# Parity, time reversal and the missing linear Stark shift of a CO rotor

## Rule

Let the multiplet $|JM\rangle$ have definite parity under $P$, and let antiunitary time reversal act as $\Theta|JM\rangle=(-1)^{J-M}|J,-M\rangle$. Take a Hermitian tensor, $T_q^{k\dagger}=(-1)^qT^k_{-q}$, with signatures $p,\tau=\pm1$:

$$PT^k_qP^{-1}=p\,T^k_q,\qquad \Theta T^k_q\Theta^{-1}=\tau(-1)^qT^k_{-q}.$$

The element $t_M=\langle JM|T^k_0|JM\rangle$ is real. Parity gives $t_M=p\,t_M$; time reversal gives $t_{-M}=\tau t_M$. The Wigner–Eckart theorem gives $t_{-M}=(-1)^kt_M$ and the triangle condition. Hence

$$\langle J\|T^k\|J\rangle=0\quad\text{unless}\quad p=+1,\quad \tau=(-1)^k,\quad k\le 2J.$$

Electric multipoles have $p=(-1)^k$, $\tau=+1$; magnetic ones have $p=(-1)^{k+1}$, $\tau=-1$. Even electric and odd magnetic multipoles survive. A permanent electric dipole along $\mathbf J$ violates both symmetries.

## Question

Model CO as a spinless rigid rotor with states $i^JY_{JM}$, energies $BJ(J+1)$, and assumed $B/h$ = 60 GHz and dipole $d$ = 0.1 D. All results are the model's; shifts $\delta$ are taken in lowest nonvanishing order.

A field $\mathcal E$ = 10 kV/cm along $z$ adds $-d\mathcal E\cos\theta$. The rule forbids a first-order shift. The state $|1,1\rangle$ couples to $|2,1\rangle$, lying $4B$ higher, with squared $\cos\theta$ element $1/5$:

$$\delta_0=-\frac{d^2\mathcal E^2}{20B},$$

so $\delta_0/h$ = −211 kHz. How does the shift respond to each change below?

## Responses

**1. Reverse and double the field.**

*Reasoning.* The shift is quadratic: same sign, four times the size.

*Calculation.* $\delta/h=4\delta_0/h$ = −845 kHz.

**2. Take $M=0$.**

*Reasoning.* The linear term stays zero. Now $J=0$ pushes upward from half the distance of $J=2$: expect a positive shift of similar size.

*Calculation.* The squared elements are $1/3$ and $4/15$:

$$\delta=\frac{d^2\mathcal E^2}{B}\left(\frac16-\frac1{15}\right)=-2\delta_0,$$

so $\delta/h$ = +422 kHz.

**3. Replace the field by an axial gradient** $G=\partial_z\mathcal E_z$ = 100 kV/cm², with zero field at the centre of mass. The coupling is $-\tfrac12QGP_2(\cos\theta)$, with $Q=\sum_n q_ns_n^2$ for charges $q_n$ at positions $s_n$ on the molecular axis. Assume $Q$ = −2 D Å.

*Reasoning.* An electric quadrupole is allowed for $J\ge1$. The state $|1,1\rangle$ is concentrated near the equator, where $P_2<0$: expect a linear shift, a fraction of $QG$, hence negative.

*Calculation.* $\langle P_2\rangle=-1/5$ gives $\delta/h=QG/10h$ = −101 Hz.

**4. Replace the field by a magnetic one,** $\mathcal B$ = 0.1 T. The coupling is $-g\mu_N\mathcal BJ_z/\hbar$, with nuclear magneton $\mu_N$ and assumed $g$ = −0.3.

*Reasoning.* Here $k=1$, $p=+1$, $\tau=-1$: allowed. The moment opposes the field, so the level rises linearly.

*Calculation.* $\delta/h=-g\mu_N\mathcal B/h$ = +229 kHz.

**5. Break parity.** Let a rotationally invariant interaction, with element $w$, admix an opposite-parity $J=1$ multiplet (primed, same $\Theta$ convention), an assumed $\Delta/h$ = 10 GHz higher.

*Reasoning.* Between these two $J=1$ multiplets, the elements of a $\Theta$-even operator at $M$ and $-M$ are complex conjugates, and the Wigner–Eckart theorem makes scalar elements even in $M$, dipole elements odd. Thus ${}'\langle1M|d_z|1M\rangle=ibM$ with real $b$, while $w$ is real for a $\Theta$-even interaction and imaginary for a $\Theta$-odd one.

Real $w$ adds in quadrature to the field coupling: no linear term. If $b\mathcal E\operatorname{Im}w>0$, a weak field, $|b\mathcal E|\ll|\operatorname{Im}w|$, cancels part of $w$ and reduces the downward repulsion: expect a positive linear term, of order $b\mathcal E\operatorname{Im}w/\Delta$ for $|w|\ll\Delta$.

*Calculation.* The $M=1$ block of the two $J=1$ multiplets has lower eigenvalue

$$\frac\Delta2-\sqrt{\frac{\Delta^2}4+|w-ib\mathcal E|^2},$$

whose term linear in $\mathcal E$ is

$$\delta^{(1)}=\frac{2b\mathcal E\operatorname{Im}w}{\sqrt{\Delta^2+4|w|^2}}.$$

Assume $b$ = 0.05 D and $|w|/h$ = 1 MHz. Breaking parity alone gives $\delta^{(1)}=0$. Now break both symmetries, with $w=i|w|$. At $\mathcal E$ = 10 kV/cm, $b\mathcal E\gg|w|$ and the level falls: the quadratic term from the primed multiplet, $\delta^{(2)}=-b^2\mathcal E^2/\Delta$ for $|w|\ll\Delta$, dominates with $\delta^{(2)}/h$ = −6.34 MHz. The rotor's $\delta_0$, from the coupling to $|2,1\rangle$, comes on top of this, for a total quadratic shift $(\delta^{(2)}+\delta_0)/h$ = −6.55 MHz. The linear term, which changes sign with the field, adds $\delta^{(1)}/h$ = +50.3 kHz.

Compared with the rotor alone or with parity alone broken, where the shift of $|1,1\rangle$ is even in $\mathcal E$, breaking both symmetries gives the level a finite slope at zero field. The plot shows the three cases in weak fields, each measured from its own zero-field level, for $b$ = 0.05 D, $|w|/h$ = 1 MHz and $\Delta/h$ = 10 GHz. With $w=i|w|$ the level first rises along $\delta^{(1)}$, peaks near $\mathcal E=|w|/b$ = 40 V/cm, where the field cancels $w$, and then falls as the quadratic terms take over.

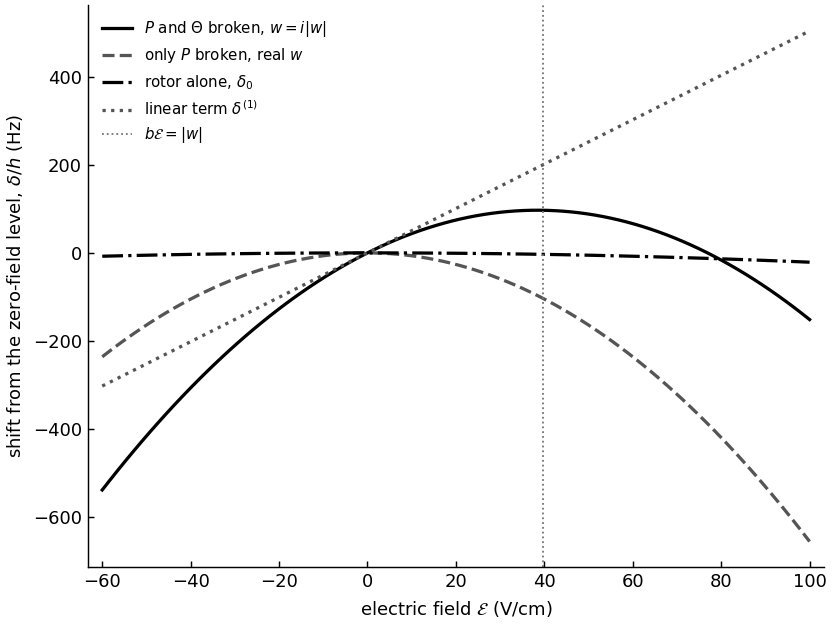

